# Reading a gate-depleted edge: from density profile to permittivity

A gate in the plane of a two-dimensional electron gas (2DEG) depletes a strip beside it. The density profile beyond the strip fixes the bulk density and the strip width. With the gate voltage, these two give the mean permittivity around the plane.

## Model and conventions

One edge of a GaAs/AlGaAs split gate is modelled under these premises:

- Gate and 2DEG lie in the plane $z=0$. The AlGaAs layer between them has zero thickness, and the other half of the split gate is infinitely far away.
- The lower half-space is GaAs with relative permittivity $\kappa_b$. The upper one is a uniform medium with unknown $\kappa_t$. The mean permittivity is $\varepsilon=\kappa\varepsilon_0$, with $\kappa=(\kappa_t+\kappa_b)/2$.
- A uniform positive background of density $n_0$ lies in the plane at $x>-l$. The gate fills $x<-l$, the depleted strip is $|x|<l$, and electrons of density $n(x)$ fill $x>l$.
- The 2DEG is an equipotential at 0 and the gate is at $-V$. Here $V$ is the full electrostatic potential difference, and $q>0$ is the elementary charge.
- The field vanishes at infinity and stays finite at the movable edge $x=l$. At the gate edge it diverges no faster than an inverse square root.

## Problem

The readings below were made for this exercise and rounded as data are. The distance $d=x+l$ is measured from the gate edge.

| Reading | $d$ (nm) | $n$ (cm$^{-2}$) |
|---|---|---|
| 1 | 250 | 1.78 × 10¹¹ |
| 2 | 1000 | 2.74 × 10¹¹ |
| 3 | 500 | 2.47 × 10¹¹ |

The gate voltage is $V=$ 1.000 V with standard error 0.005 V. Each density has an independent standard error $s_n=$ 10⁹ cm$^{-2}$, rounding included. The position of the gate edge has a standard error of 2 nm, which shifts all distances together.

Infer $n_0$, the strip width $w=2l$ and $\kappa_t$, with their errors. Use readings 1 and 2 for the inference and reading 3 as a check. For $\kappa_b$ take the compiled static dielectric constant of GaAs, 12.87 (Rakita 2019, 300 K), without error.

## Solution

### Step 1: the field

Both half-spaces have the same potential on $z=0$, so the potential is even in $z$. The jump in the normal displacement then gives the net sheet charge

$$\rho(x)=2\varepsilon E_z(x,0^+).$$

In the strip $\rho=qn_0$, hence $E_z=E_0$ with $E_0=qn_0/(2\varepsilon)$. On the gate and the 2DEG, $E_x=0$.

For $z>0$ the function $F=E_x-iE_z$ is analytic in $\zeta=x+iz$. Set $G=F+iE_0$. On the real axis $G$ is real in the strip and imaginary outside it. At infinity $G\to iE_0$. These conditions are met by

$$G=iE_0\sqrt{\frac{\zeta-l}{\zeta+l}},$$

with the branch of the root that tends to 1 at infinity.

This solution is unique. For any admissible $G$, the ratio $H=G\big/\big(i\sqrt{(\zeta-l)/(\zeta+l)}\big)$ is real on the real axis, so reflection extends it to the whole plane. The edge conditions make its singularities at $\pm l$ removable. It tends to $E_0$ at infinity, so by Liouville's theorem it equals $E_0$ everywhere.

### Step 2: strip width and density

In the strip, $E_x=-E_0\sqrt{(l-x)/(l+x)}$. The potential rises by $V$ from gate to 2DEG:

$$V=E_0\int_{-l}^{l}\sqrt{\frac{l-x}{l+x}}\,dx=\pi lE_0
\quad\Rightarrow\quad w=2l=\frac{4\varepsilon V}{\pi qn_0}.$$

For $x>l$, $E_z=E_0\left[1-\sqrt{(x-l)/(x+l)}\right]$. Since $\rho=q(n_0-n)$ there,

$$n(x)=n_0\sqrt{\frac{x-l}{x+l}}=n_0\sqrt{1-\frac{w}{d}}.$$

### Step 3: inversion

Squaring gives a straight line in $d$:

$$d\,n^2=n_0^2(d-w).$$

Its slope is $n_0^2$ and its zero is at $d=w$. Define $P=d_2n_2^2-d_1n_1^2$ and $Q=n_2^2-n_1^2$. Two readings then give

$$n_0=\sqrt{\frac{P}{d_2-d_1}},\qquad w=\frac{d_1d_2Q}{P},\qquad \kappa=\frac{\pi qn_0w}{4\varepsilon_0V},\qquad \kappa_t=2\kappa-\kappa_b.$$

The data yield $n_0=$ 2.99 × 10¹¹ cm$^{-2}$, $w=$ 162 nm and $\kappa=$ 6.87.

**Check with reading 3.** The fitted profile predicts 2.46 × 10¹¹ cm$^{-2}$ at 500 nm. The reading differs from this by less than $s_n$.

Reading 3 lies close to the straight line through readings 1 and 2, which crosses zero at $d=w=$ 162 nm. Plotted is $d\,n^2$ against $d$, with $n_0$ and $w$ held at their inferred values. Below $d=w$ the line is only a mathematical extension, because the strip contains no electrons.

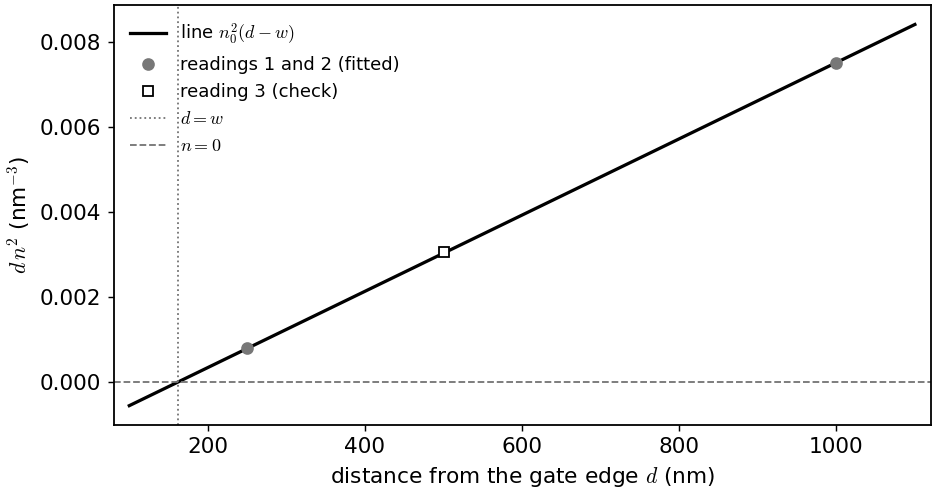

### Step 4: how the errors carry through

Let $\delta$ be the common error of the distances. It leaves $d_2-d_1$ unchanged. To first order,

$$dQ=2n_2\,dn_2-2n_1\,dn_1,\qquad dP=2d_2n_2\,dn_2-2d_1n_1\,dn_1+Q\,\delta.$$

Taking logarithms of the inversion formulas and differentiating gives

$$\frac{dn_0}{n_0}=\frac{dP}{2P},\qquad
\frac{dw}{w}=\delta\left(\frac1{d_1}+\frac1{d_2}\right)+\frac{dQ}{Q}-\frac{dP}{P},$$

$$\frac{d\kappa}{\kappa}=\frac{dn_0}{n_0}+\frac{dw}{w}-\frac{dV}{V}
=\delta\left(\frac1{d_1}+\frac1{d_2}\right)+\frac{dQ}{Q}-\frac{dP}{2P}-\frac{dV}{V}.$$

The table lists the relative change, in percent, when each source rises by one standard error.

| Source | $n_0$ | $w$ | $\kappa$ |
|---|---|---|---|
| $n_1$ | -0.07 | -0.69 | -0.75 |
| $n_2$ | 0.41 | 0.45 | 0.85 |
| gate edge, $\delta$ | 0.06 | 0.87 | 0.94 |
| $V$ | 0 | 0 | -0.50 |

The four sources are taken as independent, so each column adds in quadrature. The relative standard errors are 0.42% for $n_0$, 1.2% for $w$ and 1.6% for $\kappa$.

**Combine sources, not results.** Each of the first three sources moves $n_0$ and $w$ in the same direction, so their errors are positively correlated. Adding the final errors of $n_0$, $w$ and $V$ in quadrature would give 1.36% for $\kappa$, which is less than the correct 1.56%.

Because $\kappa_b$ is held fixed, $d\kappa_t=2\,d\kappa$: the absolute error doubles when the upper medium is separated from the mean.

### Result

| Parameter | Inferred value | Standard error |
|---|---|---|
| $n_0$ (cm$^{-2}$) | 2.99 × 10¹¹ | 1.3 × 10⁹ |
| $w=2l$ (nm) | 161.5 | 1.9 |
| $\kappa$ | 6.87 | 0.11 |
| $\kappa_t$ | 0.87 | 0.21 |

The inferred $\kappa_t$ agrees with the vacuum value 1 within one standard error. It lies more than ten standard errors below $\kappa_b$. Within this model, the data therefore agree with vacuum above the plane and GaAs below, and they reject GaAs on both sides.

## Consequence: the missing charge grows logarithmically

The number of electrons missing per unit edge length between $l$ and $X$ is

$$D(X)=\int_l^X(n_0-n)\,dx=n_0\left[X-l-\sqrt{X^2-l^2}+l\ln\frac{X+\sqrt{X^2-l^2}}{l}\right].$$

For $X\gg l$ the local deficit at $x=X$ is $n_0-n\simeq n_0l/X$, and

$$D(X)\simeq n_0l\left[\ln\frac{2X}{l}-1\right].$$

In this limit each tenfold increase of $X$ adds $n_0l\ln 10=$ 0.557 missing electrons per nm of edge. In this model the missing charge per length thus has no finite limit as $X\to\infty$ and grows as $\ln X$.